CURRENT-VOLTAGE LAW OF A STAGNANT CELL WITH TWO METAL ELECTRODES

QUESTION

A layer of stagnant solution of thickness L lies between two plane electrodes of the same metal M. The solution contains the salt of M^z+ and A^z−. A constant voltage V is applied until the state is steady. Derive the current density i as a function of V, and evaluate it for a model Cu | CuSO₄ | Cu cell.

PREMISES AND CONVENTIONS

P1. The salt is fully dissociated and dilute. Activities are replaced by concentrations divided by a standard concentration c°, and the diffusion coefficients D₊ and D₋ are constants. Mobilities follow from them by the Nernst-Einstein relation.

P2. The solvent is at rest, the temperature T is uniform, and all quantities depend on x alone. The electrode surfaces are held at x = 0 and x = L.

P3. The solution is electroneutral up to both electrode surfaces. No other ions are present.

P4. The electrode reaction is M^z+ + z e⁻ ⇌ M. It is at equilibrium at each surface, even while current passes. The anion does not react.

P5. The total amount of salt is fixed, so the mean concentration c_avg is the same before and after the voltage is applied.

Fluxes N and the current density i are positive toward increasing x. The potential of the solution is φ(x), and that of the metal is φ_M. The cell voltage is V = φ_M(0) − φ_M(L). For V > 0 the electrode at x = 0 will prove to be the anode. F is the Faraday constant, R the gas constant, and z a positive integer.

SOLUTION

(a) Flux equations [3 marks]

Under P1 and P2 the Nernst-Planck equations for ions of charge numbers +z and −z are

N₊ = −D₊ [dc₊/dx + (zF/RT) c₊ dφ/dx]     (1)
N₋ = −D₋ [dc₋/dx − (zF/RT) c₋ dφ/dx]     (2)

Electroneutrality requires z c₊ − z c₋ = 0, hence c₊ = c₋ = c(x).

In the steady state no concentration changes with time. No ion is produced inside the solution, so conservation gives dN₊/dx = 0 and dN₋/dx = 0. Both fluxes are therefore independent of x. The anion does not react at the electrodes, so N₋ vanishes there and hence throughout the layer.

(b) Field and concentration gradient [4 marks]

Setting N₋ = 0 in (2), with c > 0, gives

dφ/dx = (RT/zF) (1/c) dc/dx     (3)

The migration of the anion in this field balances its diffusion. Inserting (3) into (1) makes the migration term of the cation equal to its diffusion term:

N₊ = −D₊ [dc/dx + dc/dx] = −2 D₊ dc/dx     (4)

The current density is i = zF(N₊ − N₋) = zF N₊, so

i = −2zF D₊ dc/dx     (5)

Since i is independent of x, the gradient dc/dx is constant and c is linear in x.

(c) Concentration profile and limiting current [4 marks]

Integrating (5) gives c(x) = c(0) − i x/(2zF D₊). The constant c(0) follows from the fixed amount of salt. The anion neither enters nor leaves the solution, and c₊ = c₋, so

(1/L) ∫₀ᴸ c dx = c(0) − iL/(4zF D₊) = c_avg

Therefore c(0) = c_avg + iL/(4zF D₊). Define

i_lim = 4zF D₊ c_avg / L,     j = i/i_lim     (6)

The profile then becomes

c(x) = c_avg [1 + j(1 − 2x/L)]     (7)

and its values at the electrodes are

c(0) = c_avg (1 + j),     c(L) = c_avg (1 − j)     (8)

Both concentrations must be positive, so −1 < j < 1. As j approaches 1, the concentration at x = L approaches zero and that at x = 0 approaches 2c_avg. This identifies i_lim as the limiting current density.

(d) Potential difference across the solution [2 marks]

Equation (3) states that dφ/dx = (RT/zF) d(ln c)/dx. Integration from x = L to x = 0 gives

φ(0) − φ(L) = (RT/zF) ln[c(0)/c(L)]     (9)

This difference contains both the ohmic contribution and the diffusion potential, because (3) was obtained from the complete flux equation.

(e) Potential differences at the electrodes [4 marks]

Let μ̃₊ and μ̃ₑ be the electrochemical potentials of the cation and the electron, and μ_M the chemical potential of the metal. Equilibrium of the electrode reaction requires

μ̃₊ + z μ̃ₑ = μ_M     (10)

with

μ̃₊ = μ₊° + RT ln(c/c°) + zFφ
μ̃ₑ = μₑ° − Fφ_M

Solving (10) for the potential step gives the Nernst equation,

φ_M − φ = E* + (RT/zF) ln(c/c°)     (11)

where E* = (μ₊° + zμₑ° − μ_M)/(zF). The electrodes consist of the same metal at the same temperature, so E* has the same value at both. Subtracting (11) at x = L from (11) at x = 0 yields

V = φ(0) − φ(L) + (RT/zF) ln[c(0)/c(L)]     (12)

(f) Current-voltage law [4 marks]

By (9), the two contributions to V in (12) are equal. With (8) their sum is

V = (2RT/zF) ln[(1 + j)/(1 − j)]     (13)

The identity artanh j = (1/2) ln[(1 + j)/(1 − j)], valid for −1 < j < 1, turns this into

V = (4RT/zF) artanh j

Inversion gives the required law:

i = i_lim tanh[zFV/(4RT)],     i_lim = 4zF D₊ c_avg / L     (14)

The derivative of (13) with respect to j is 4RT/[zF(1 − j²)], which is positive on −1 < j < 1. The voltage (13) also runs from −∞ to +∞ on this interval. Each finite V therefore belongs to exactly one steady current within the premises. For V > 0 the current is positive: metal dissolves at x = 0 and is deposited at x = L. Reversing V reverses i, because tanh is odd.

(g) Check through the electrochemical potential [3 marks]

The voltage can be obtained without separating the solution and electrode contributions. Subtracting (10) at the two electrodes gives

zFV = μ̃₊(0) − μ̃₊(L)

Equation (1) can be written N₊ = −(D₊c/RT) dμ̃₊/dx, with N₊ = i/(zF). Hence

zFV = (RT i/(zF D₊)) ∫₀ᴸ dx/c

Put s = x/L, insert (7), and use iL/(zF D₊ c_avg) = 4j:

zFV/(RT) = 4j ∫₀¹ ds/[1 + j(1 − 2s)] = 2 ln[(1 + j)/(1 − j)]     (15)

For j = 0 both sides vanish; for j ≠ 0 the integral equals ln[(1 + j)/(1 − j)]/(2j). This reproduces (13), including its factor 2.

(h) Limits of small and large voltage [4 marks]

Since tanh u has slope 1 at u = 0, the steady conductance per unit area at V = 0 is

(di/dV) at V = 0  =  i_lim zF/(4RT) = z²F² D₊ c_avg/(RTL)     (16)

Compare this with the same cell while its concentration is still uniform. Then dc/dx = 0, the two Nernst steps in (12) cancel, and dφ/dx = −V/L. Equations (1) and (2) give

i_uniform = zF(N₊ − N₋) = z²F² (D₊ + D₋) c_avg V/(RTL)     (17)

The ratio of the steady conductance (16) to the uniform conductance is D₊/(D₊ + D₋). This is the transference number of the cation in the dilute z:z salt. In the steady state D₋ drops out, because the anion has no net flux.

For V → +∞, tanh[zFV/(4RT)] → 1 and i → i_lim. For V → −∞, i → −i_lim.

(i) Numerical illustration: model Cu | CuSO₄ | Cu cell [4 marks]

The ions are Cu²⁺ and SO₄²⁻, so z = 2. The cell is treated under P1 to P5. The given conditions are

T = 298.15 K
L = 1 mm
c_avg = 10 mol/m³
V = 50 mV

The cation diffusion coefficient is an assumed model parameter, D₊ = 7 × 10⁻¹⁰ m²/s. The results below are therefore those of the model cell.

Step 1. The limiting current density from (6) is

i_lim = 4zF D₊ c_avg/L = 0.540 mA/cm²

Step 2. The argument of the hyperbolic tangent is

zFV/(4RT) = 0.973

and therefore j = tanh(0.973) = 0.750.

Step 3. The steady current density is

i = j i_lim = 0.405 mA/cm²

Step 4. The concentrations at the electrodes from (8) are

c(0) = 17.5 mol/m³ at the anode
c(L) = 2.50 mol/m³ at the cathode

Step 5. Inserting these two concentrations into (5), with dc/dx = [c(L) − c(0)]/L, gives

i = 2zF D₊ [c(0) − c(L)]/L = 0.405 mA/cm²

This agrees with Step 3. The voltage recovered from the same concentrations is

V = (2RT/zF) ln[c(0)/c(L)] = 50 mV

which is the applied voltage.

Step 3 gives one point of the current-voltage law (14), which is plotted here for the model cell with T = 298.15 K, L = 1 mm, c_avg = 10 mol/m³ and D₊ = 7 × 10⁻¹⁰ m²/s held fixed. The steady current density starts along the straight line given by the conductance (16) and then levels off toward i_lim. At the applied voltage of 50 mV it already lies clearly below the straight line.

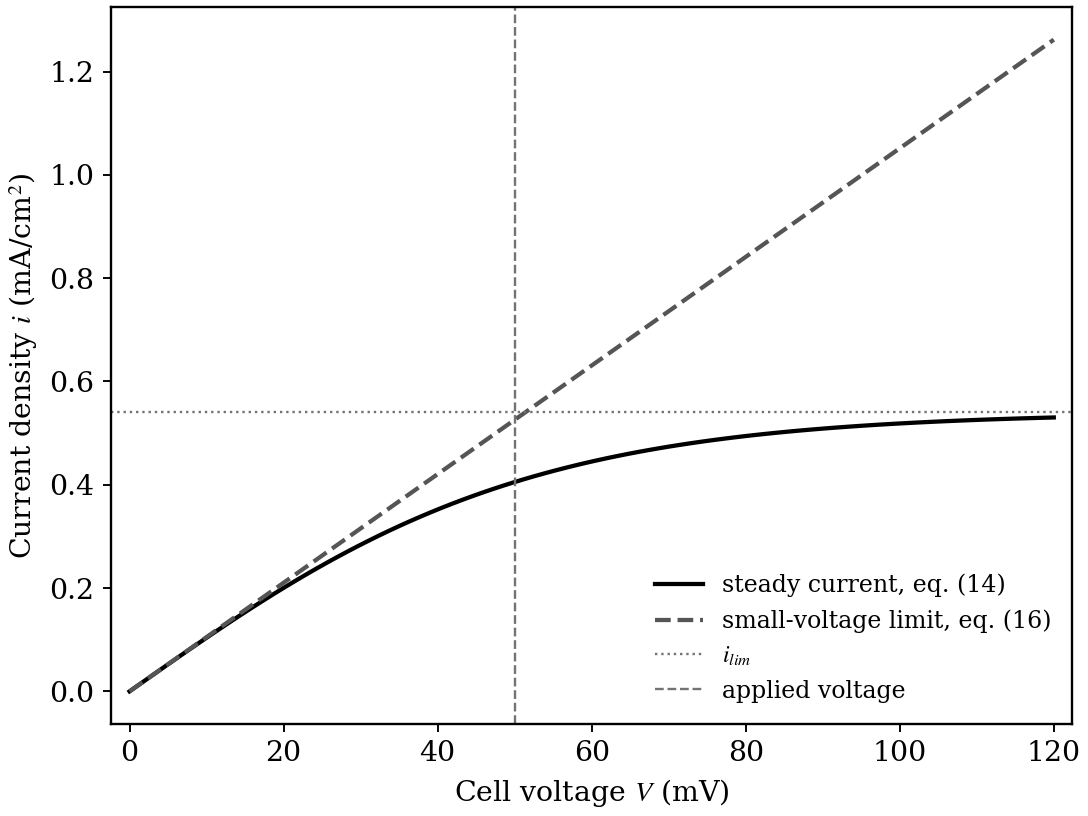

